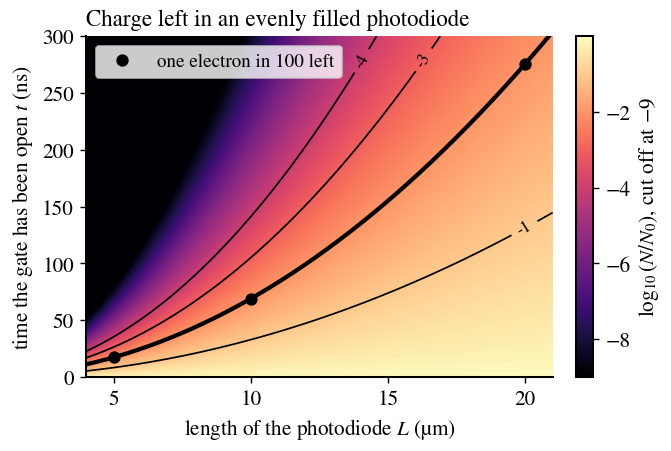

**Problem.** Light has filled a photodiode evenly with $N_0$ electrons. At $t=0$ a gate opens across one whole end, while the other end stays closed. The potential inside is flat, so the electrons reach the gate only by diffusion. The data sheet gives the fraction $N/N_0$ still inside, calculated for a model with diffusion coefficient $D = 25.85\ \mathrm{cm^2/s}$, a gate that collects every electron reaching it, and no repulsion between electrons.

A pixel has $L = 10$ µm, and its gate stays open just long enough to leave one electron in 10 000. The next version of the pixel has $L = 20$ µm.

(a) If the gate time is unchanged, what fraction stays behind?
(b) How long must the gate be open to get back to one in 10 000?
(c) What does a second gate, at the closed end, achieve?

**Step 1: find the law.** Read the heights of the dots at 10 µm and 20 µm and divide one by the other. The ratio is four, for a doubling of the length.

The thin line marked −1 does the same: it passes about 33 ns at 10 µm and about 130 ns at 20 µm. The reason is dimensional. Only $D$, $L$ and $t$ enter the problem, and the only pure number they form is $Dt/L^2$. The fraction left must therefore be a function of that number alone:

$$\frac{N}{N_0}=F\!\left(\frac{Dt}{L^2}\right).$$

Every contour on the sheet is a parabola $t\propto L^2$, each with its own factor in front. For a given $D$, one vertical line through the map contains the information for all lengths.

**Step 2: part (a).** At 10 µm, go up to the line marked −4. It is reached at about 140 ns, which is the present gate time.

By the law, 20 µm after 140 ns is equivalent to 10 µm after $140/4 = 35$ ns. Find that point on the 10 µm vertical: it lies just above the −1 line. Slightly less than a tenth of the charge stays behind.

You can check this without the law by moving horizontally from 10 µm to 20 µm at 140 ns. You cross the −3 line and the thick line, and stop just short of the −1 line.

So doubling the length has raised the residue by a factor of several hundred. To see why the penalty is so large, look at the 10 µm vertical once more. From −1 to −4 the contours are evenly spaced: each further factor of ten costs the same extra time. That is exponential decay, and for an even filling it has the form

$$\frac{N}{N_0}\approx 0.81\,e^{-t/\tau},\qquad \tau=\frac{4L^2}{\pi^2D},$$

once the short-lived parts of the starting distribution have died away. Doubling $L$ makes $\tau$ four times as long, so at fixed $t$ the exponential is replaced by its fourth root:

$$\frac{N}{N_0}\approx 0.81\left(\frac{10^{-4}}{0.81}\right)^{1/4}\approx 0.085 .$$

The length acts on the *time* as a modest square, but on the *residue* through an exponent. The cleaner the original transfer was, the more a longer photodiode spoils it.

**Step 3: part (b).** The same residue requires the same $t/L^2$, so the gate time must be four times as long:

$$t = 4\times 140\ \text{ns} = 560\ \text{ns}.$$

This is beyond the top of the sheet, but the law reaches it from a reading taken at 10 µm.

**Step 4: part (c).** With identical gates at both ends and an even filling, the density stays symmetric about the middle. As many electrons cross the midpoint to the right as to the left, so the net flow there is zero. A closed end imposes exactly that condition.

The 20 µm photodiode therefore behaves as two 10 µm photodiodes placed back to back, each with one closed end and one gate. The original 140 ns again leaves one electron in 10 000. The second gate shortens the required time by a factor of four, not two, because it halves the length that enters as a square.

**Where the law stops.** The square belongs to diffusion. If the gate removes electrons so slowly that the density inside stays nearly level, the gate sets the pace, and the decay time grows in proportion to $L$. Gate times measured at two lengths, for the same residue, would help to tell these two limits apart: doubling $L$ multiplies the time by four in one and by two in the other.

**Now you.** A photodiode is 30 µm long, wider than the sheet covers, and one electron in 100 may stay behind. Find the gate time (i) with one gate and (ii) with a gate at each end.

*Check.* For (i), multiply the height of the 10 µm dot by nine; you should get a little over 0.6 µs. For (ii), no scaling is needed: decide which length on the axis stands for half the photodiode, and read the thick curve there. Your second answer should be a quarter of the first.